\section*{Question}

A model thermal-interface layer under a chip consists of equal touching metal spheres in a polymer. The assumed parameters are sphere radius $a=200\,\mu\mathrm{m}$, metal conductivity $k_p=80$ and polymer conductivity $k_m=0.2\,\mathrm{W/(m\,K)}$, solid fraction $f=0.6$ and mean coordination number $Z=6$. With point contacts the layer has the given conductivity $k_0=2.1\,\mathrm{W/(m\,K)}$. Predict the sign and size of the response to each change, first by reasoning and then by calculation:

\begin{enumerate}
\item[(a)] $k_p$ is doubled.
\item[(b)] $k_m$ is doubled instead.
\item[(c)] All lengths of the packing are doubled instead.
\item[(d)] Each point contact becomes a flat metal contact of radius $r_c=20\,\mu\mathrm{m}$, at the original conductivities and at fixed $a$, $f$ and $Z$.
\item[(e)] $k_p$ is doubled after change (d).
\end{enumerate}

\section*{Solution}

\textbf{Premises.} Fourier's law holds in both materials, and their interfaces have no thermal resistance. Contact directions are isotropic, and sphere temperatures follow the mean gradient $G$. The ratio $\alpha=k_p/k_m$ is large.

\textbf{From contact to layer.} Let $C$ be the heat flow per temperature difference between two touching spheres. A contact whose direction makes the angle $\theta$ with the gradient carries $2aGC\cos\theta$ over a distance $2a\cos\theta$ along it. There are $Z/2$ contacts per sphere and $3f/(4\pi a^3)$ spheres per volume. Since $\langle\cos^2\theta\rangle=1/3$,
\begin{equation}
k=\frac{Z}{2}\,\frac{3f}{4\pi a^3}\,\frac{(2a)^2C}{3}=\frac{fZC}{2\pi a}.
\end{equation}

\textbf{Point contact.} At a small distance $r$ from the contact axis the gap is $r^2/a$ wide. Its conductance per area, $k_m a/r^2$, becomes comparable with that of the metal, of order $k_p/r$, at $r\sim a/\alpha$. Between this radius and one of order $a$ the polymer gap controls the flow:
\begin{equation}
C\sim\int_{a/\alpha}^{a}\frac{2\pi r k_m}{r^2/a}\,dr=2\pi k_m a\ln\alpha=\pi k_m a\ln(\alpha^2).
\end{equation}
The leading conductivity is therefore $(fZ/2)\,k_m\ln(\alpha^2)$. Factors of order one in the two cut-offs, and heat flowing through polymer outside the gaps, add a term $k_mB$. The number $B$ depends on the arrangement but not on $\alpha$, so
\begin{equation}
k=k_m\left(fZ\ln\alpha+B\right).
\end{equation}
The given $k_0$ fixes $B$, which drops out of the answers below.

\textbf{(a) Reasoning.} The inner cut-off $a/\alpha$ halves, which admits one more annulus with an outer-to-inner radius ratio of 2. The conductivity rises by a logarithmic step.

\textbf{Calculation.}
\begin{equation}
\Delta k=fZk_m\ln 2=0.499\,\mathrm{W/(m\,K)}.
\end{equation}
The new value is $2.60\,\mathrm{W/(m\,K)}$, a rise of 23.8\%.

\textbf{(b) Reasoning.} Doubling both conductivities would double $k$. Returning $k_p$ to its original value then removes one logarithmic step, now in a polymer of conductivity $2k_m$. The result lies below $2k_0$.

\textbf{Calculation.}
\begin{equation}
k=2k_0-2fZk_m\ln 2=3.20\,\mathrm{W/(m\,K)}.
\end{equation}
This is a rise of 52.5\%, larger than in (a).

\textbf{(c) Reasoning.} Each contact conducts twice as much, but the conductivity contains $C/a$. The two effects cancel.

\textbf{Calculation.} The angle-independent numbers $f$, $Z$, $\alpha$ and $B$ are unchanged by the scaling, so $\Delta k=0$.

\textbf{(d) Reasoning.} Heat can now cross from metal to metal without passing through polymer, so $k$ rises. The size follows from the constriction of heat flow in the two spheres.

\textbf{Calculation.} For $r_c\ll a$ each sphere acts as a half-space, into which an isothermal disc has conductance $4k_pr_c$. Two of these in series give $C=2k_pr_c$, and
\begin{equation}
k\simeq\frac{fZk_pr_c}{\pi a}=9.17\,\mathrm{W/(m\,K)}.
\end{equation}
This is 4.37 times $k_0$. The leading term omits the polymer annulus between $r_c$ and $a$. Relative to the metal path, its conductance is estimated as
\begin{equation}
\frac{2\pi k_m a\ln(a/r_c)}{2k_pr_c}=0.181.
\end{equation}
At fixed $r_c/a$ this ratio tends to zero as $\alpha\to\infty$.

\textbf{(e) Reasoning.} The controlling resistance now lies in the metal. Doubling $k_p$ halves it, so the leading conductivity doubles instead of gaining a logarithmic step.

\textbf{Calculation.} The leading term becomes $18.3\,\mathrm{W/(m\,K)}$, a rise of $9.17\,\mathrm{W/(m\,K)}$, compared with $0.499\,\mathrm{W/(m\,K)}$ for the same change in (a).

The line for flat contacts climbs in proportion to $k_p$, while the curve for point contacts rises only slightly. Both show the layer conductivity $k$ against the metal conductivity, from its original value upwards, at fixed $k_m=0.2\,\mathrm{W/(m\,K)}$, $a=200\,\mu\mathrm{m}$, $f=0.6$ and $Z=6$, with $r_c=20\,\mu\mathrm{m}$ for the flat contacts. The vertical line marks the doubled $k_p$ of (a) and (e).

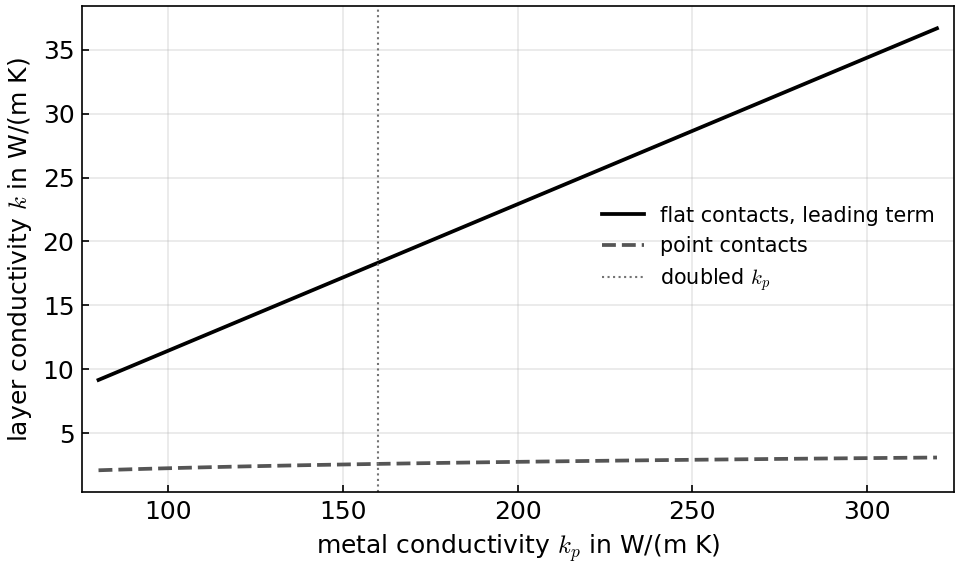

\textbf{Results for the model layer}

\begin{tabular}{lll}
Change & Starting $k$ in W/(m\,K) & New $k$ in W/(m\,K)\\
(a) $k_p$ doubled, point contacts & 2.1 & 2.60\\
(b) $k_m$ doubled, point contacts & 2.1 & 3.20\\
(c) lengths doubled, point contacts & 2.1 & 2.1\\
(d) contacts flattened & 2.1 & 9.17\\
(e) $k_p$ doubled, flat contacts & 9.17 & 18.3
\end{tabular}